# An electron's path through the gap, and the sign of its thermopower

Follow one electron from the left electrode into an oxide 1.07 nm thick. It crosses elastically, so its energy $E$ stays fixed while its wavefunction decays in the gap. The probability density falls as $e^{-2\kappa x}$, and everything that follows depends on how the decay constant $\kappa$ varies with $E$.

## What the gap does to the electron

At either band edge the electron could propagate again, so $\kappa$ must vanish at both. With $w=E_c-E$ the depth below the conduction-band edge $E_c$, the simplest form that does this is

$$\kappa^2=\frac{2m_b}{\hbar^2}\,w\left(1-\frac{w}{E_g}\right).$$

Here the gap $E_g$ is 7.8 eV, as in magnesium oxide, and the barrier mass $m_b$ is 0.4 electron masses. The product is largest halfway between the edges, where the decay is fastest.

Each grey contour in panel (a) joins the points where the same fraction remains. Along any one arrow the contours are evenly spaced, because each factor of ten costs the same distance, $\ln 10/2\kappa$. Going up or down from midgap, that distance grows, so the contours bend towards the far electrode.

The three arrows are electrons at the Fermi level $\mu$, for three choices of its depth $\phi$ below $E_c$.

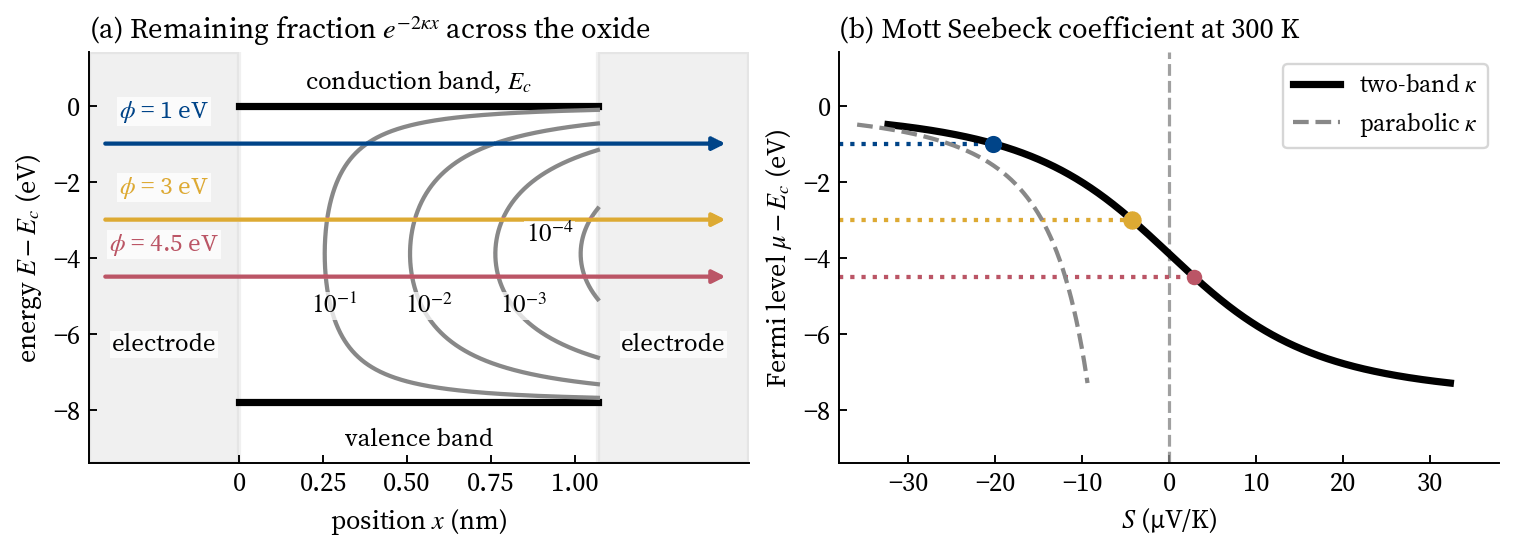

## From a leaning contour to a voltage

Now heat the left electrode. Compared with the cold side, it has more electrons just above $\mu$ and fewer just below. Electrons therefore tend to flow from hot to cold above $\mu$, and from cold to hot below it. If both groups crossed equally well, the flows would cancel. The contours show which group wins.

Where the yellow arrow leaves the oxide, the nearby contour leans to the right going upwards: a slightly more energetic electron gets further before it has decayed as much. The flow above $\mu$ wins, electrons collect on the cold side, and at open circuit the hot side sits at the higher voltage. With $S=-\Delta V/\Delta T$, both differences taken hot minus cold, $S$ is negative. At the salmon arrow the contour leans the other way, and so does the balance.

The size follows from the transmission $\tau=e^{-2\kappa d}$, where $d$ is the oxide thickness. The thermal window is narrow, with $k_BT=0.026$ eV, so only the local slope of $\ln\tau$ matters. The mean-square energy in that window is $(\pi^2/3)(k_BT)^2$, which leads to Mott's formula:

$$S=-\frac{\pi^2}{3}\frac{k_B^2T}{e}\,\frac{d\ln\tau}{dE}\bigg|_{\mu}.$$

At 300 K the prefactor is 7.33 µV/K for each unit of slope in eV$^{-1}$.

The slope can be taken straight from panel (a). In the upper half of the gap, find where the $10^{-3}$ and $10^{-4}$ contours meet the right-hand face of the oxide. They are about 1.5 eV apart, and $\ln\tau$ changes by $\ln 10=2.3$ between them. The mean slope is thus about 1.5 eV$^{-1}$, and $S\approx-11$ µV/K. Carry the midpoint of that interval across to panel (b): the black curve there has nearly this value.

The same construction explains the rest of the black curve. It crosses $S=0$ at the energy where the contours stand vertical, and it steepens in $S$ towards each band edge, where $\kappa$ changes fastest. The dashed curve comes from dropping the factor $1-w/E_g$. That electron knows only the conduction band: the deeper it lies, the faster it decays, all the way down. Its thermopower shrinks but can never change sign.

The zero falls exactly at midgap because this $\kappa$ treats the two band edges alike; unequal band masses would move it. The curves also include only the exponential at normal incidence, so electrode matching and transverse momentum would alter the values.

Finally, compare the yellow and salmon arrows at the exit face. Both end just beyond the $10^{-4}$ contour, so the two electrons get through almost equally well. Conductance would hardly distinguish these two Fermi levels. Their dots in panel (b) lie on opposite sides of zero: the thermopower registers which band edge is nearer.